# Double-loop window and switching fields of an antiferroelectric-like film

## Statement

A uniformly polarised film obeys, under quasi-static field,

$$E=aP-bP^3+cP^5,\qquad a,b,c>0 .$$

**Convention.** The film stays on a branch with $dE/dP>0$ until that branch ends, then jumps. The field amplitude exceeds the forward switching field. Remanence is the polarisation left at $E=0$ after such a sweep.

Double loops without remanence occur for

$$\frac{b^2}{4c}<a<\frac{9b^2}{20c},\qquad P_\mp^2=\frac{3b\mp\sqrt{9b^2-20ac}}{10c}.$$

The film switches forward at $P_-$, field $E_F$, and back at $P_+$, field $E_B$. With

$$P_0=\sqrt{b/c},\quad E_0=b^{5/2}c^{-3/2},\quad \alpha=ac/b^2,\quad s=\sqrt{9-20\alpha},$$

the fields are

$$\frac{E_F}{E_0}=\frac25(2+s)\left(\frac{3-s}{10}\right)^{3/2},\qquad
\frac{E_B}{E_0}=\frac25(2-s)\left(\frac{3+s}{10}\right)^{3/2}.$$

## Limits and crossovers

Each coefficient acts through $\alpha$, apart from the scales $P_0$ and $E_0$. Raising $a$ or $c$, or lowering $b$, raises $\alpha$.

| Regime | Reached by | Response |
|---|---|---|
| $0<\alpha<1/4$ | small $a$, small $c$, large $b$ | remanence |
| $1/4<\alpha<9/20$ | intermediate values | double loop |
| $\alpha>9/20$ | large $a$, large $c$, small $b$ | no hysteresis |

**Small $\alpha$:**

$$E_F=\frac{2a^{3/2}}{3\sqrt{3b}}\left[1+\frac{\alpha}{6}+O(\alpha^2)\right],\qquad
E_B=E_0\sqrt{\tfrac35}\left[\alpha-\tfrac{6}{25}+O(\alpha^2)\right].$$

**Lower edge,** $\eta=\alpha-1/4\to0^+$:

$$\frac{E_B}{E_0}=\frac{\eta}{\sqrt2}\left[1-\frac{\eta}{4}+O(\eta^2)\right],\qquad
\frac{E_F}{E_0}=\frac{1}{\sqrt{10}}\left[\frac{4}{25}+\eta+O(\eta^2)\right].$$

**Upper edge,** $\delta=9/20-\alpha\to0^+$:

$$\frac{E_F+E_B}{2E_0}=\frac45\left(\frac{3}{10}\right)^{3/2}\left[1-\frac{25\delta}{6}+O(\delta^2)\right],$$

$$\frac{E_F-E_B}{E_0}=\frac{2\sqrt6}{9}\,\delta^{3/2}\left[1+\frac{\delta}{6}+O(\delta^2)\right].$$

**Large $\alpha$:** let $P=(a/c)^{1/4}q$ and $E=a^{5/4}c^{-1/4}h$. At fixed $h$,

$$q=q_0+\frac{q_0^3}{\sqrt\alpha\,(1+5q_0^4)}+O(\alpha^{-1}),\qquad q_0+q_0^5=h.$$

The linear and quintic terms are equal in size at $P=(a/c)^{1/4}$.

**Crossover inside the window:** $E_F-E_B=E_B$ at $\alpha_\times$ = 0.298. Within the window, the loop is wider than its closing field below $\alpha_\times$ and narrower above it.

How do the switching fields and the loop width change across the double-loop window? The plot shows $E_F$, $E_B$ and $E_F-E_B$, all in units of $E_0$, against $\alpha$. The back field changes sign at $\alpha=1/4$, the falling width crosses it at $\alpha_\times$, and the two switching fields merge at $\alpha=9/20$, where the loop closes.

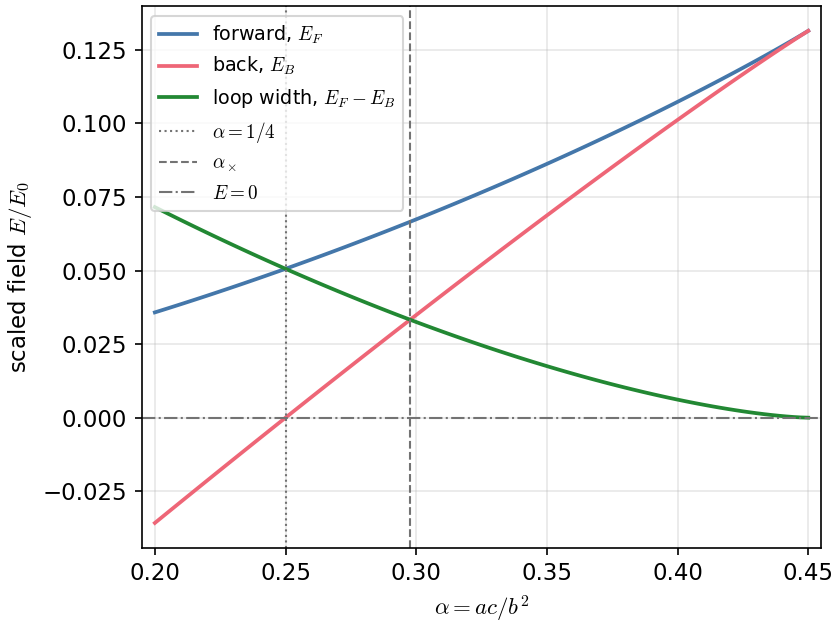

## Numbers for a model film

The model film represents Si-doped HfO₂ at high silicon content. Its coefficients are assumed: $a$ = 4 × 10⁹ V m/C, $b$ = 1.4 × 10¹¹ V m⁵/C³ and $c$ = 1.5 × 10¹² V m⁹/C⁵. Its thickness is an assumed 10 nm. The results are therefore the model's.

Here $\alpha$ = 0.306, inside the window and above $\alpha_\times$. Varying one coefficient at a time gives these limits of the window:

| Coefficient | Lower limit | Upper limit | Unit |
|---|---|---|---|
| $a$ | 3.27 × 10⁹ | 5.88 × 10⁹ | V m/C |
| $b$ | 1.15 × 10¹¹ | 1.55 × 10¹¹ | V m⁵/C³ |
| $c$ | 1.22 × 10¹² | 2.20 × 10¹² | V m⁹/C⁵ |

For $b$ the order of the edges is reversed: its upper limit is the onset of remanence.

| Switching | Polarisation (C/m²) | Field (V/nm) | Voltage (V) |
|---|---|---|---|
| forward | 0.110 | 0.278 | 2.78 |
| back | 0.209 | 0.156 | 1.56 |

The voltages use $V=Ed$ with thickness $d$. For thickness-independent $a,b,c$ they scale as $d$, while the window is unchanged.

The lower-edge expansion with its correction gives $E_B$ = 0.156 V/nm. The upper-edge expansion gives a loop width of 0.121 V/nm, against 0.122 V/nm from the full formulas.

## Proof

**Scaling.** The dimensions of $a,b,c$ are those of $E/P$, $E/P^3$ and $E/P^5$. Three coefficients and two independent dimensions leave one group, $\alpha$. With $p=P/P_0$ and $e=E/E_0$,

$$e=\alpha p-p^3+p^5 .$$

**Window.** Branches end where $\alpha-3p^2+5p^4=0$, so $p_\mp^2=(3\mp s)/10$. Two distinct positive roots require $\alpha<9/20$. For $\alpha>9/20$ the slope is positive everywhere and $P(E)$ is single-valued.

Substituting $\alpha=3p^2-5p^4$ gives $e=2p^3(1-2p^2)$ at the ends, hence both field formulas. The back field is positive when $s<2$, that is $\alpha>1/4$. The film then returns to the branch through $P=0$ before the field vanishes. Since $E$ is odd in $P$, a mirror loop follows at negative field. For $0<\alpha<1/4$, $e_B<0$ and the polar branch survives at $E=0$.

**Small $\alpha$ and lower edge.** At a branch end $\partial e/\partial p=0$, so

$$\frac{de_F}{d\alpha}=p_-,\qquad \frac{de_B}{d\alpha}=p_+ .$$

For small $\alpha$, $p_-=\sqrt{\alpha/3}\,(1+5\alpha/18+\dots)$ and $p_+\to\sqrt{3/5}$. At the lower edge, $p_+=(1-\eta/2+\dots)/\sqrt2$ and $p_-\to1/\sqrt{10}$. Integrating from the field values at $\alpha=0$ or $1/4$ gives the expansions.

**Upper edge.** Let $g_0=\frac45(3/10)^{3/2}$. Expanding the forward field in $s$,

$$\ln\frac{e_F}{g_0}=\ln\left(1+\frac s2\right)+\frac32\ln\left(1-\frac s3\right)
=-\frac{5s^2}{24}+\frac{5s^3}{216}+\dots$$

Carried to fifth order and exponentiated, this gives $\frac{5s^3}{216}\left(1+\frac{s^2}{120}\right)$ as the odd part of $e_F/g_0$. The back field follows from $s\to-s$. Setting $s^2=20\delta$ gives the mean and the width.

**Large $\alpha$.** The scaled equation is $h=q-\alpha^{-1/2}q^3+q^5$. Linearising about $q_0$ gives the stated correction.

**Inner crossover.** The ratio $e_F/e_B$ rises from 1 at $s=0$ without bound as $s\to2$, because for $0<s<2$

$$\frac{d}{ds}\ln\frac{e_F}{e_B}=\frac{4}{4-s^2}-\frac{9}{9-s^2}=\frac{5s^2}{(4-s^2)(9-s^2)}>0 .$$

It therefore equals 2 once, at $\alpha_\times$.